\section*{The gain limit set by drain coupling in a floating-gate transistor}

A floating gate responds to every electrode that couples to it. The drain therefore acts as a second gate, and it gives the cell an output conductance even when the underlying transistor has none. One floating node and one transistor suffice to calculate the resulting gain limit in closed form.

\subsection*{The floating node}

Take an n-channel cell with source and body grounded. The voltages $V_G$ on the control gate, $V_D$ on the drain and $V_F$ on the floating gate are measured from the source, and the static drain current $I$ is positive into the drain. Let $C_{PP}$ be the capacitance between control gate and floating gate, $C_D$ that between drain and floating gate, and $C_R$ that between the floating gate and everything grounded. All three are constant. The stored charge $Q$ is also fixed, so
\begin{equation}
Q=C_{PP}(V_F-V_G)+C_D(V_F-V_D)+C_RV_F .
\end{equation}
With $C_T=C_{PP}+C_D+C_R$ and the coupling ratios $\alpha_G=C_{PP}/C_T$ and $\alpha_D=C_D/C_T$, the solution is
\begin{equation}
V_F=\alpha_GV_G+\alpha_DV_D+\frac{Q}{C_T}.
\end{equation}

Let $V_T$ be the constant threshold voltage of the underlying transistor, measured at the floating gate. Its overdrive is
\begin{equation}
u=V_F-V_T=\alpha_GV_G+\alpha_DV_D-V_0,\qquad V_0=V_T-\frac{Q}{C_T}.
\end{equation}
The stored charge enters the model through $V_0$.

\subsection*{A short-channel transistor with ideal saturation}

For the underlying transistor, adopt the velocity-limited model law
\begin{equation}
I=f(u)=K\,\frac{u^2}{u+V_c},\qquad u>0,\qquad V_D>\frac{uV_c}{u+V_c}.
\end{equation}
Here $K$ is a constant with the unit of conductance, and $V_c$ is the product of critical field and channel length. The last inequality defines saturation. Since $u/(u+V_c)<1$, any drain voltage above $V_c$ satisfies it.

Saturation is ideal in a precise sense: at fixed $V_F$, the current does not depend on $V_D$. In the complete cell, however, a change in $V_D$ moves $V_F$.

Define $g_m=\partial I/\partial V_G$ at fixed $V_D$ and $g_{ds}=\partial I/\partial V_D$ at fixed $V_G$, both at fixed $Q$. Differentiating the current law gives
\begin{equation}
f'(u)=K\,\frac{u(u+2V_c)}{(u+V_c)^2},
\end{equation}
and the chain rule gives
\begin{equation}
g_m=\alpha_Gf'(u),\qquad g_{ds}=\alpha_Df'(u).
\end{equation}
For $u>0$ the slope $f'(u)$ is positive, so it can be cancelled:
\begin{equation}
\boxed{\frac{g_m}{g_{ds}}=\frac{\alpha_G}{\alpha_D}=\frac{C_{PP}}{C_D}} .
\end{equation}
Both conductances depend on bias, but through the same factor.

\subsection*{Numbers for three biases}

The cell has a drain coupling ratio $\alpha_D=0.1$. Assume $\alpha_G=0.6$, which leaves 0.30 for the grounded electrodes. Assume also $V_0=1$ V and $V_c=0.5$ V. Dividing the conductances by $K$ removes the need for a value of $K$.

As an example, bias B has $V_G=3$ V and $V_D=2$ V. The overdrive is $u=1$ V, and saturation begins at a drain voltage of 0.333 V. The bias lies above this value. The table gives the same calculation for all three biases. Its last column belongs to the leaky transistor introduced below.

\begin{center}
\begin{tabular}{cccccccc}
\hline
Bias & $V_G$ (V) & $V_D$ (V) & $u$ (V) & $g_m/K$ & $g_{ds}/K$ & $g_m/g_{ds}$ & with leakage\\
\hline
A & 1.6 & 1 & 0.0600 & 0.122 & 0.0203 & 6 & 3.02\\
B & 3 & 2 & 1 & 0.533 & 0.0889 & 6 & 4.90\\
C & 5 & 3 & 2.30 & 0.581 & 0.0968 & 6 & 4.97\\
\hline
\end{tabular}
\end{center}

From A to C, the transconductance grows by a factor of 4.77. The ratio for ideal saturation stays at $C_{PP}/C_D=6$.

\subsection*{Why the ratio is a voltage gain}

Feed the drain from an ideal current source that supplies a constant $I_0>0$. The current law then fixes the overdrive. Writing $i_0=I_0/K$, which is a voltage, we have
\begin{equation}
u_0^2-i_0u_0-i_0V_c=0,\qquad
u_0=\frac{i_0+\sqrt{i_0^2+4i_0V_c}}{2},
\end{equation}
where the positive root is the one with $u>0$. Inserting $u=u_0$ in the node equation gives the transfer characteristic
\begin{equation}
V_D=\frac{u_0+V_0-\alpha_GV_G}{\alpha_D}.
\end{equation}
This is a straight line with slope
\begin{equation}
\frac{dV_D}{dV_G}=-\frac{\alpha_G}{\alpha_D}=-\frac{C_{PP}}{C_D}.
\end{equation}
The result therefore holds for finite voltage steps as well as small signals, as long as the cell remains in saturation. When the control gate rises, the drain falls by just enough to hold the floating gate still.

Set the source to the current of bias B, for which $i_0=0.667$ V. Raising the control gate by 0.1 V moves the drain from 2 V to 1.40 V. The quotient of the two changes is −6, in agreement with the slope. The new drain voltage is still above the saturation boundary, which has not moved because $u_0$ is constant.

\subsection*{Comparison with the general statement}

The particular form of $f$ was needed for the entries in the table and for $u_0$, but not for the ratio. Let the saturated current be any differentiable function $I=f(V_F)$ with $f'(V_F)>0$. With constant capacitances and fixed charge,
\begin{equation}
dI=f'(V_F)\left(\alpha_G\,dV_G+\alpha_D\,dV_D\right).
\end{equation}
The coefficients of $dV_G$ and $dV_D$ are $g_m$ and $g_{ds}$, and their ratio is again $C_{PP}/C_D$. The small model and the general statement agree identically, at every conducting bias in saturation.

In the small model, at fixed $V_G$ and $V_D$, a change of stored charge shifts $V_0$ and hence changes both conductances. It leaves their ratio unchanged while the cell stays conducting and saturated. Increasing $C_R$ lowers $\alpha_G$ and $\alpha_D$ by the same factor, so it does not change the ratio either. To raise the gain limit, one must raise $C_{PP}$ relative to $C_D$.

\subsection*{What ideal saturation contributes}

Now give the underlying transistor an output conductance of its own by adding a current $g_0V_D$, with constant $g_0>0$:
\begin{equation}
I=f(u)+g_0V_D .
\end{equation}
The transconductance is unchanged, while $g_{ds}=\alpha_Df'(u)+g_0$. Hence
\begin{equation}
\frac{g_m}{g_{ds}}
=\frac{C_{PP}}{C_D}\,
\frac{1}{1+g_0/[\alpha_Df'(u)]}
<\frac{C_{PP}}{C_D}.
\end{equation}
The coupling ratio is now an upper bound, and the factor $f'(u)$ no longer cancels.

For an assumed $g_0/K=0.02$, the last column of the table shows the result. The gain rises from 3.02 at A to 4.97 at C. The trend follows from
\begin{equation}
f''(u)=\frac{2KV_c^2}{(u+V_c)^3}>0,
\end{equation}
which makes $f'(u)$ increase with overdrive. Since $f'(u)$ approaches $K$ as $u\to\infty$, the gain of this leaky model approaches
\begin{equation}
\frac{\alpha_G}{\alpha_D+g_0/K}=5,
\end{equation}
which remains below the ideal value of 6. In this leaky model, the ratio is independent of bias only if $g_0=0$.

The gain climbs with overdrive and levels off below the ideal value $C_{PP}/C_D$, and the smaller the leakage, the closer it comes. The figure shows $g_m/g_{ds}$ of the leaky model against $u$ for three values of $g_0/K$, with $\alpha_G=0.6$, $\alpha_D=0.1$ and $V_c=0.5$ V held fixed.

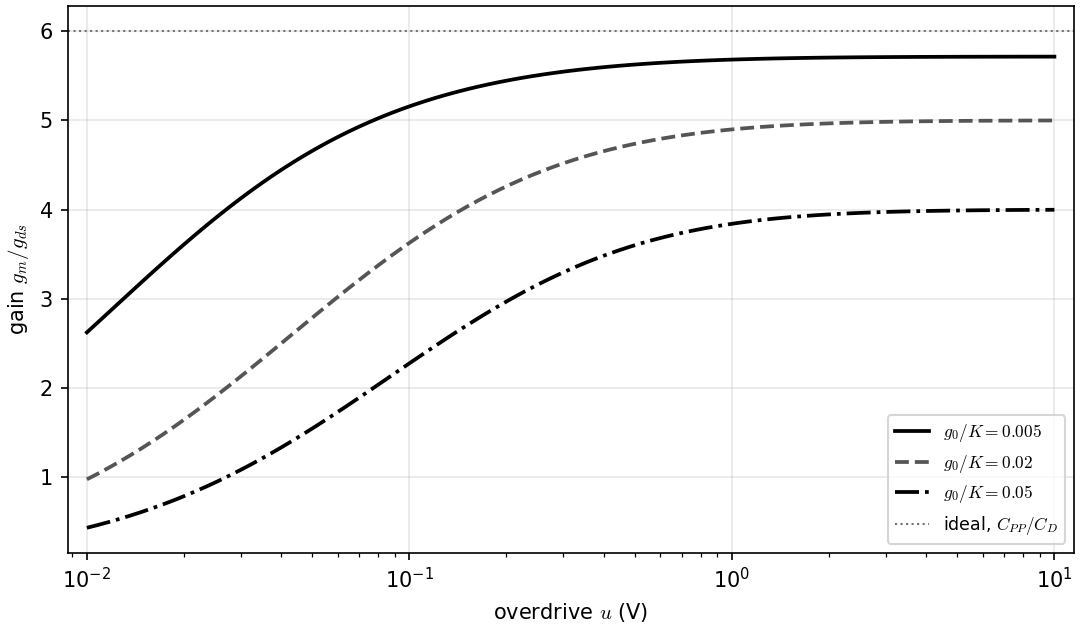

